# Two contact holes and a hidden source size

**Lecturer:** Two equal, in-phase contact holes are imaged with KrF light, $\lambda=$ 248 nm, at $\mathrm{NA}=$ 0.7. Their separation is $d=$ 250 nm, with all lengths quoted at wafer scale. A linear sensor, background subtracted, reads $M=$ 1064 counts midway between the holes and $C=$ 1993 counts at the centre of either hole. The readings are made up for this exercise and rounded to whole counts. Each has an independent standard uncertainty $s=$ 10 counts, rounding included. The source is a uniform disc. Find its partial coherence factor $\sigma$, given $0<\sigma\le 1$.

**Student:** From two numbers? I don't even know how many counts a single hole gives.

**Lecturer:** Call that $A$: the peak reading of one hole alone. Two readings, two unknowns. Our premises are scalar, quasi-monochromatic imaging, point-like holes, perfect focus, and a uniform circular pupil without aberrations. The amplitude image of one hole is then real:

$$h(r)=\frac{2J_1(v)}{v},\qquad v=\frac{2\pi\,\mathrm{NA}\,r}{\lambda},\qquad h(0)=1.$$

**Student:** So I add $h_1^2$ and $h_2^2$?

**Lecturer:** First average over the source. The fields at the holes have equal mean intensity and a degree of coherence $\mu$, so

$$I=A\,(h_1^2+h_2^2+2\mu h_1h_2).$$

By the van Cittert–Zernike theorem, $\mu$ is the normalised Fourier transform of the source. For a centred disc it is real:

$$\mu=\frac{2J_1(x)}{x},\qquad x=\sigma v_d,\qquad v_d=\frac{2\pi\,\mathrm{NA}\,d}{\lambda}.$$

Here $v_d=$ 4.434.

**Student:** But a large source is incoherent. I'd set $\mu=0$ and go home.

**Lecturer:** Let the data decide. Write $g=h(d/2)=$ 0.4994, $H=h(d)=$ −0.09591 and $b=2g^2$. At the midpoint $h_1=h_2=g$; at a hole centre the amplitudes are $1$ and $H$. Hence

$$M=Ab(1+\mu),\qquad C=A(1+H^2+2\mu H).$$

With $\mu=0$ the ratio $R=M/C$ would be $b/(1+H^2)=$ 0.4942. The readings give 0.5339.

**Student:** Couldn't the wrong gain explain that?

**Lecturer:** $A$ cancels in $R$. Solve the ratio for $\mu$:

$$\mu=\frac{(1+H^2)R-b}{b-2HR}.$$

This gives $\mu=$ 0.0666. Eliminating $\mu$ instead gives

$$A=\frac{C-2HM/b}{(1-H)^2},$$

which is 2000 counts.

**Student:** Now I object to the last step. $J_1$ oscillates, so several $\sigma$ could give the same $\mu$.

**Lecturer:** Check the slope:

$$\frac{d\mu}{d\sigma}=-\frac{2J_2(x)}{\sigma}.$$

The first positive zero of $J_2$ is at 5.136, above $v_d$. Since $x\le v_d$ for $\sigma\le1$, $J_2(x)$ stays positive and $\mu$ falls steadily. There is one root: $\sigma=$ 0.800.

$\sigma$ is varied from near zero to 1 in the plot of $\mu$, with $\lambda=$ 248 nm, $\mathrm{NA}=$ 0.7 and $d=$ 250 nm held fixed. The curve falls steadily and meets the value from the readings, $\mu=$ 0.067, only once. It reaches the incoherent value $\mu=0$ at a somewhat larger $\sigma$ and is negative beyond.

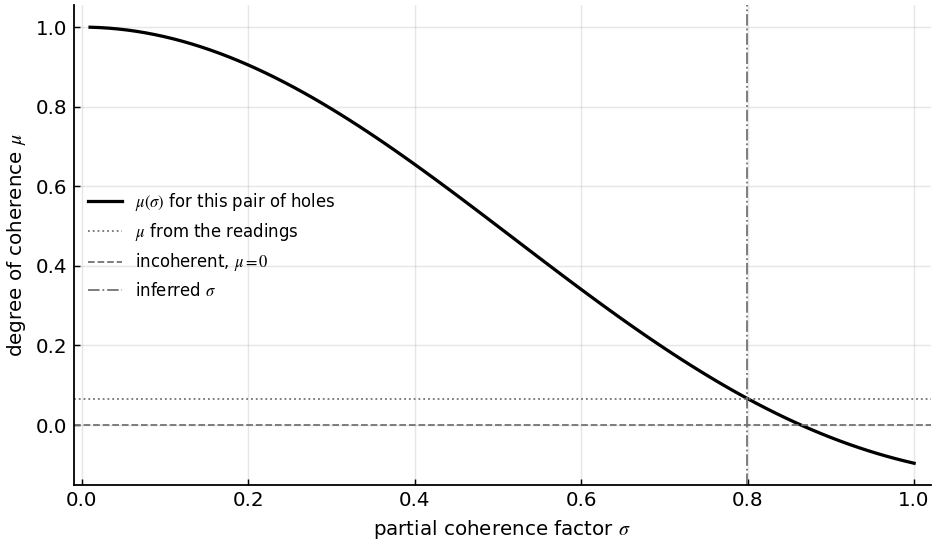

**Student:** Still, $\mu$ is small. Surely a small cross term makes $\sigma$ hopelessly uncertain?

**Lecturer:** The slope carries the information, not the size of $\mu$. Take the errors to first order, with $\lambda$, $\mathrm{NA}$ and $d$ treated as exact. For independent readings,

$$s_R=R\,s\sqrt{\frac1{M^2}+\frac1{C^2}}.$$

Differentiate $\mu(R)$. The numerator collapses because $1+H^2-2H=(1-H)^2$:

$$\frac{d\mu}{dR}=\frac{b(1-H)^2}{(b-2HR)^2}.$$

Then

$$s_\mu=\frac{d\mu}{dR}\,s_R,\qquad s_\sigma=\frac{\sigma}{2J_2(x)}\,s_\mu.$$

**Student:** Numbers, please.

**Lecturer:** Here they are, with $s_A$ following from the linear formula for $A$:

$$s_A=\frac{s\sqrt{1+4H^2/b^2}}{(1-H)^2}.$$

| Quantity | Value | Standard uncertainty |
|---|---:|---:|
| $\mu$ | 0.067 | 0.009 |
| $\sigma$ | 0.800 | 0.008 |
| $A$ (counts) | 2000 | 9 |

**Student:** So is my incoherent picture excluded, or merely unfashionable?

**Lecturer:** Excluded at this noise level, within the model: $\mu$ lies more than five standard uncertainties above zero. For these holes, $\mu=0$ requires $\sigma v_d$ to equal the first positive zero of $J_1$, 3.832. That means $\sigma=$ 0.864, more than five of our $s_\sigma$ above the result.

**Student:** And if somebody did set $\sigma$ to that value?

**Lecturer:** Then the cross term would vanish at every image point, and these two holes would image exactly as mutually incoherent ones. A different separation changes $x$, so the condition belongs to the pair of values $\sigma$ and $d$, not to the source alone.

**Student:** One last complaint: how do I know your answer isn't an algebraic accident?

**Lecturer:** Run the model forwards. The readings were generated with $\sigma=$ 0.8 and $A=$ 2000 counts. Those values give $M=$ 1063.7 and $C=$ 1992.9 counts, which round to the readings you started from. Both generating values lie within one standard uncertainty of the inferred ones.